\section{Grain-boundary penetration of Mn from an antiferromagnet}

\subsection{Model and result}

An IrMn layer lies beneath a polycrystalline CoFe pinned layer. The plane $z=0$ is their interface, and $z$ increases into the CoFe. One grain boundary of the CoFe is modelled as a slab of width $w$ normal to the interface, with a grain on each side. Manganese moves along the slab with diffusivity $D_b$ and inside the grains with diffusivity $D$. Both diffusivities are constants, independent of position, time and concentration.

Let $c_b(z,t)$ be the number of Mn atoms per unit volume in the slab, averaged over its width, and let $c(\xi,z,t)$ be the same quantity in a grain at distance $\xi\ge 0$ from the slab face. The CoFe holds no Mn at $t=0$. For $t>0$ the IrMn acts as a constant source, so that $c_b(0,t)=c_0$. Segregation is left out of the model, which makes the concentration continuous at the slab face: $c(0,z,t)=c_b(z,t)$.

In the Fisher approximation, whose premises enter the derivations one by one, the boundary concentration is
\begin{equation}
c_b(z,t)=c_0\,e^{-z/p},\qquad
p^2=\frac{wD_b}{2}\sqrt{\frac{\pi t}{D}} .
\label{eq:result}
\end{equation}
The penetration depth $p$ therefore grows as $t^{1/4}$. It increases with $D_b$ and decreases with $D$, because faster grain diffusion drains the boundary more strongly.

\subsection{First derivation: flux balance in the boundary}

\paragraph{Uptake by one grain.}
Inside the grains, diffusion parallel to $z$ is dropped. Each depth then has its own one-dimensional problem,
\begin{equation}
\frac{\partial c}{\partial t}=D\,\frac{\partial^2 c}{\partial \xi^2},
\qquad c(\xi,z,0)=0,\qquad c\to 0\ \text{ for }\ \xi\to\infty .
\label{eq:grain}
\end{equation}
The central step of the Fisher approximation is to freeze the history of the boundary: at time $t$ the uptake is computed as if $c_b$ at this depth had held its present value since $t=0$. With a constant face value, equation~\eqref{eq:grain} has a solution that depends on $\xi$ and $t$ through $u=\xi/(2\sqrt{Dt})$. Setting $c=f(u)$ gives
\begin{equation}
\frac{\partial c}{\partial t}=-\frac{u}{2t}f'(u),\qquad
D\frac{\partial^2 c}{\partial\xi^2}=\frac{1}{4t}f''(u),
\end{equation}
and hence
\begin{equation}
f''+2u f'=0,\qquad f'(u)=A\,e^{-u^2}.
\end{equation}
The conditions $f(0)=c_b$ and $f(\infty)=0$ require $A\sqrt{\pi}/2=-c_b$. Integration yields
\begin{equation}
c=c_b\,\operatorname{erfc}\!\left(\frac{\xi}{2\sqrt{Dt}}\right).
\label{eq:erfc}
\end{equation}
The flux density into one grain, counted positive away from the slab, is
\begin{equation}
J_g=-D\left.\frac{\partial c}{\partial \xi}\right|_{\xi=0}
=-\frac{D}{2\sqrt{Dt}}\,f'(0)
=c_b\sqrt{\frac{D}{\pi t}} .
\label{eq:flux}
\end{equation}

\paragraph{Balance on a slice of the boundary.}
Take a slice of the slab with height $dz$ and unit length along the boundary. Its volume is $w\,dz$, and it has two faces of area $dz$ toward the grains. Fick's law for transport along $z$ and the loss through both faces give
\begin{equation}
w\frac{\partial c_b}{\partial t}
=wD_b\frac{\partial^2 c_b}{\partial z^2}-2J_g .
\label{eq:balance}
\end{equation}
The boundary is now taken as quasi-steady, which means that the storage term on the left is dropped. Inserting equation~\eqref{eq:flux} leaves
\begin{equation}
\frac{\partial^2 c_b}{\partial z^2}
=\frac{2}{wD_b}\sqrt{\frac{D}{\pi t}}\;c_b
=\frac{c_b}{p^2},
\label{eq:ode}
\end{equation}
with $p$ as in equation~\eqref{eq:result}. Time is a parameter here, so the general solution is $A_1e^{-z/p}+A_2e^{z/p}$, with coefficients that do not depend on $z$. The boundary extends to $z\to\infty$ in the model, and a bounded concentration requires $A_2=0$. The source fixes $A_1=c_0$, which completes the first derivation.

\subsection{Second derivation: counting random walks}

This route uses neither the similarity solution nor the differential equation~\eqref{eq:ode}. It follows individual Mn atoms.

\paragraph{Loss rate from the boundary.}
In a grain, each atom performs an independent symmetric random walk. Its displacement $X$ along $\xi$ during time $t$ is Gaussian with mean zero and variance $2Dt$. As before, motion along $z$ inside the grains is dropped, and $c_b$ is frozen at its present value.

To find the uptake of a half-space whose face is held at $c_b$, extend the half-space to a full line. Fill the side $\xi<0$ uniformly with concentration $2c_b$ at $t=0$, and leave the side $\xi>0$ empty. At a later time, the concentration at $\xi=0$ is $2c_b$ times the probability that a displacement is positive. This probability is $1/2$, so the plane $\xi=0$ stays at $c_b$ for every $t>0$. The side $\xi>0$ thus has the same initial state and the same face value as the grain, and it takes up the same amount.

An atom that started at $-\eta$ has crossed to the right side if $X>\eta$. The number of atoms per unit area on the right side is therefore
\begin{equation}
M(t)=2c_b\int_0^\infty P(X>\eta)\,d\eta
=2c_b\int_0^\infty \frac{X\,e^{-X^2/(4Dt)}}{\sqrt{4\pi Dt}}\,dX
=2c_b\sqrt{\frac{Dt}{\pi}} .
\label{eq:uptake}
\end{equation}
The second form follows from exchanging the order of integration. Two grains remove atoms at the rate $2\,dM/dt$ per unit area of boundary, and this area of slab contains $wc_b$ atoms. The loss rate per atom is
\begin{equation}
k=\frac{2}{wc_b}\frac{dM}{dt}=\frac{2}{w}\sqrt{\frac{D}{\pi t}} .
\label{eq:k}
\end{equation}

\paragraph{Paths along the boundary.}
Divide the slab into slices of height $a$, numbered $j=0,1,2,\dots$, at depths $z=ja$. An atom hops to the next slice at rate $\nu$ upward and at rate $\nu$ downward. The variance of its position grows as $2\nu a^2t$, so $\nu a^2=D_b$. In addition, the atom is lost to the grains at rate $k$. This rate is held at its value for the observation time $t$, and the populations $n_j$ are taken as stationary for that $k$. Slice $0$ is kept at population $n_0$.

Every atom found in slice $j\ge1$ left slice $0$ for the last time at some earlier moment. Since then it has followed a path of $m$ hops from $0$ to $j$ without returning to $0$. The first hop occurs at rate $n_0\nu$, and each later hop contributes a factor $\nu$. After each of the $m$ hops there is one waiting period, the last of which is still running at the time of observation. During a wait of length $\tau$, the probability that neither a hop nor a loss happens is $e^{-(2\nu+k)\tau}$. Integration over each wait gives $1/(2\nu+k)$. A path of $m$ hops thus contributes $n_0q^m$, and
\begin{equation}
\frac{n_j}{n_0}=g_j\equiv\sum_m N_m(j)\,q^m,\qquad
q=\frac{\nu}{2\nu+k}<\frac12 ,
\label{eq:paths}
\end{equation}
where $N_m(j)$ is the number of such paths. Read backward, these are the paths that start at $j$ and reach $0$ for the first time at hop $m$.

\paragraph{Summing the paths.}
A backward path from $j$ to $0$ must reach $j-1$, then $j-2$, and so on. Cutting it at these first arrivals splits it uniquely into $j$ pieces, each of which descends by one slice. The sums multiply, so $g_j=g^j$ with $g=g_1$. A path that descends by one slice either does so at its first hop, or first rises by one slice and then has two slices to descend. Hence
\begin{equation}
g=q+q\,g^2,\qquad g=\frac{1-\sqrt{1-4q^2}}{2q}.
\label{eq:g}
\end{equation}
The sign of the root follows from the series in equation~\eqref{eq:paths}, which vanishes as $q\to0$. Dividing the quadratic equation by $qg$ gives
\begin{equation}
g+\frac1g=\frac1q=2+\frac{k}{\nu}=2+\frac{ka^2}{D_b}.
\end{equation}
The product of the two roots is 1, and $g$ is the smaller one. It can be written as $g=e^{-\theta}$ with $\theta>0$, which leads to
\begin{equation}
4\sinh^2\frac{\theta}{2}=\frac{ka^2}{D_b},\qquad
\theta=2\operatorname{arsinh}\!\left(\frac a2\sqrt{\frac{k}{D_b}}\right).
\label{eq:theta}
\end{equation}
At fixed depth $z=ja$, the limit of thin slices is
\begin{equation}
\frac{c_b(z,t)}{c_0}=\lim_{a\to0}e^{-z\theta/a}
=\exp\!\left(-z\sqrt{\frac{k}{D_b}}\right).
\end{equation}
The decay length obeys
\begin{equation}
\frac{D_b}{k}=\frac{wD_b}{2}\sqrt{\frac{\pi t}{D}}=p^2 ,
\end{equation}
in agreement with equation~\eqref{eq:result}. In this picture, $p$ is the distance $\sqrt{D_b/k}$ set by diffusion along the boundary during the mean time $1/k$ before loss to a grain.

\subsection{A model anneal}

Consider a hold of 3600 s at 300 °C. The following values are assumed parameters of a model layer: $w=$ 0.5 nm, $D=$ 2.5 × 10⁻²¹ m$^2$/s, $D_b=$ 2 × 10⁻¹⁸ m$^2$/s, a grain width $d=$ 50 nm and a CoFe thickness $L=$ 200 nm. The two diffusivities are assigned to the stated temperature.

Equation~\eqref{eq:result} gives $p=$ 32.6 nm. The boundary concentration falls to one tenth of $c_0$ at $z=p\ln 10=$ 75.1 nm. Doubling the hold time multiplies $p$ by $2^{1/4}=$ 1.19, and a hold 16 times as long doubles $p$.

If $w$ is independent of temperature and the diffusivities follow Arrhenius laws with activation energies $Q$ for the grains and $Q_b$ for the boundary, then at fixed time
\begin{equation}
p\propto\exp\!\left[-\frac{Q_b-Q/2}{2k_BT}\right].
\end{equation}
Penetration increases with temperature if $Q_b>Q/2$.

\subsection{What each route assumes}

\paragraph{Premises of the first route.}
The flux balance treats Mn as a continuous concentration that obeys Fick's law in the grains and in the slab. It needs a concentration that is uniform across the slab, continuity at the slab face, and a bounded solution at large depth. Freezing the history enters at equation~\eqref{eq:flux}, and quasi-steadiness enters at equation~\eqref{eq:ode}.

\paragraph{Premises of the second route.}
The path count treats Mn atoms as independent walkers with symmetric hops. It needs Gaussian displacements in the grains, a loss probability per unit time that is the same for every atom in the slab, and the limit of thin slices. Freezing the history enters at equation~\eqref{eq:k}. Quasi-steadiness enters through the stationary populations at fixed $k$. Boundedness needs no separate condition, since the sum over paths selects the decaying solution.

\paragraph{Shared premises and their tests.}
Both routes use constant diffusivities, a constant source, an initially Mn-free CoFe layer and no segregation. They also share four approximations whose consistency can be tested with the result itself.

\begin{enumerate}
\item \emph{Quasi-steady boundary.} For the profile~\eqref{eq:result}, the ratio of the dropped storage term to the loss term is
\begin{equation}
\frac{\partial c_b/\partial t}{k\,c_b}=\frac{z/p}{4kt},\qquad
kt=\frac{2}{w}\sqrt{\frac{Dt}{\pi}} .
\end{equation}
The ratio is small at depths of order $p$ if $\sqrt{Dt}\gg w$. In the model anneal it equals 0.0369 at $z=p$.

\item \emph{Lateral diffusion in the grains.} A grain concentration proportional to $e^{-z/p}$ would change through diffusion along $z$ at the relative rate $D/p^2$. Since $p^2\propto t^{1/2}$, the integral of this rate from $0$ to $t$ is $2Dt/p^2$. The premise thus calls for $p\gg\sqrt{Dt}$. The model anneal gives $2Dt/p^2=$ 0.0169.

\item \emph{Wide grains.} By equation~\eqref{eq:erfc}, the concentration that one boundary produces at the middle of a grain is $c_b\operatorname{erfc}[d/(4\sqrt{Dt})]$. The factor multiplying $c_b$ is 3.8 × 10⁻⁹ in the model anneal.

\item \emph{Deep boundary.} If the far face of the CoFe at $z=L$ passes no Mn, equation~\eqref{eq:ode} has the solution $c_0\cosh[(L-z)/p]/\cosh(L/p)$. At $z=p$ it exceeds the exponential profile by the relative amount 3.0 × 10⁻⁵ in the model anneal. A layer with $L$ comparable to $p$ calls for the hyperbolic form.
\end{enumerate}

\paragraph{The frozen history.}
The effect of freezing can be derived while the other premises are kept. For a face value that starts from zero and varies in time, superposition of the responses~\eqref{eq:flux} gives
\begin{equation}
J_g(t)=\int_0^t\frac{\partial c_b}{\partial t'}
\sqrt{\frac{D}{\pi(t-t')}}\;dt' .
\label{eq:duhamel}
\end{equation}
If $c_b$ does not decrease in time, replacing $t-t'$ by the larger value $t$ shows that $J_g\ge c_b\sqrt{D/(\pi t)}$. Freezing therefore gives a lower bound on the uptake for a given present value of $c_b$.

Let a hat denote the Laplace transform from $t$ to $s$. Equation~\eqref{eq:duhamel} becomes $\hat J_g=\sqrt{Ds}\,\hat c_b$, and the quasi-steady balance $wD_b\,\partial^2\hat c_b/\partial z^2=2\hat J_g$ has the bounded solution
\begin{equation}
\hat c_b=\frac{c_0}{s}\exp\!\left[-z\sqrt{\frac{2}{wD_b}}\,(Ds)^{1/4}\right].
\label{eq:laplace}
\end{equation}
Here $z$ and $s$ occur in the exponent through the product $zs^{1/4}$. Consequently, $c_b$ depends on $z$ and $t$ through $z/t^{1/4}$, and the law of growth as $t^{1/4}$ does not rest on the freezing.

The shape of the profile does. Differentiating equation~\eqref{eq:laplace} at $z=0$ and using the inverse transform of $s^{-3/4}$, which is $t^{-1/4}/\Gamma(3/4)$, gives
\begin{equation}
-\frac{p}{c_0}\left.\frac{\partial c_b}{\partial z}\right|_{z=0}
=\frac{\pi^{1/4}}{\Gamma(3/4)} .
\end{equation}
The right-hand side is 1.09, whereas the frozen profile~\eqref{eq:result} gives 1. With the history retained, the profile is steeper at the source, in line with the larger uptake.

Depth in units of $p$ is the variable against which the figure shows $c_b/c_0$, for the frozen profile~\eqref{eq:result} and for the numerical inverse of equation~\eqref{eq:laplace}; in this scaled form no other parameter remains to be fixed. On the logarithmic scale the frozen profile is a straight line, while the profile with the history retained bends below it, and the ratio between the two grows with depth.

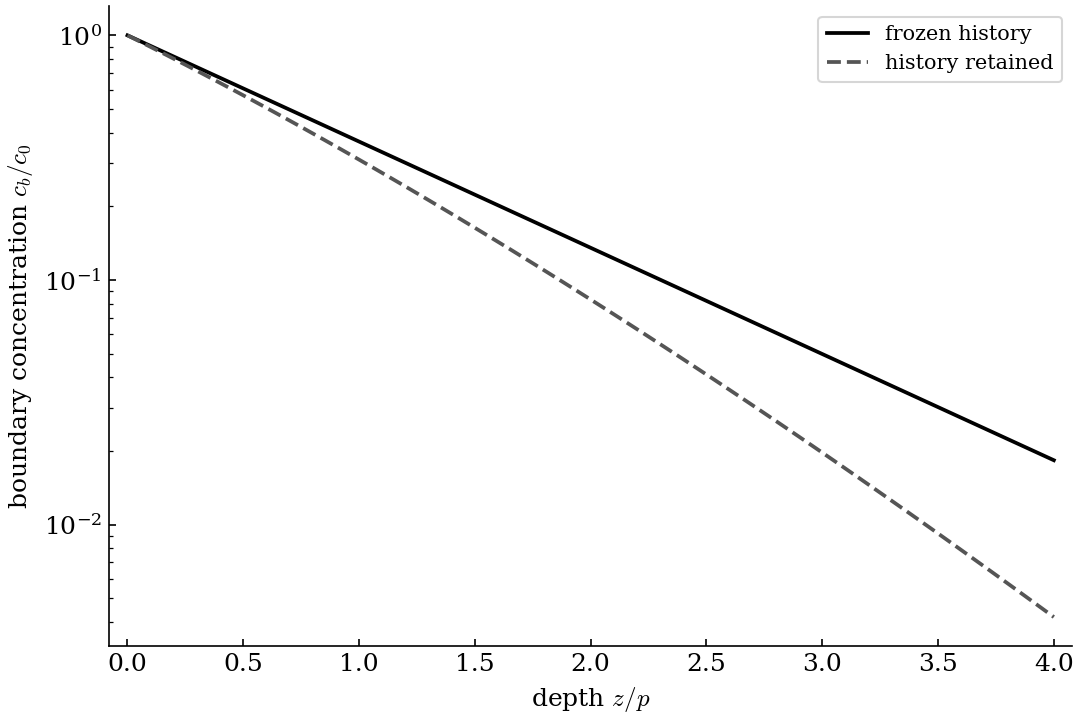

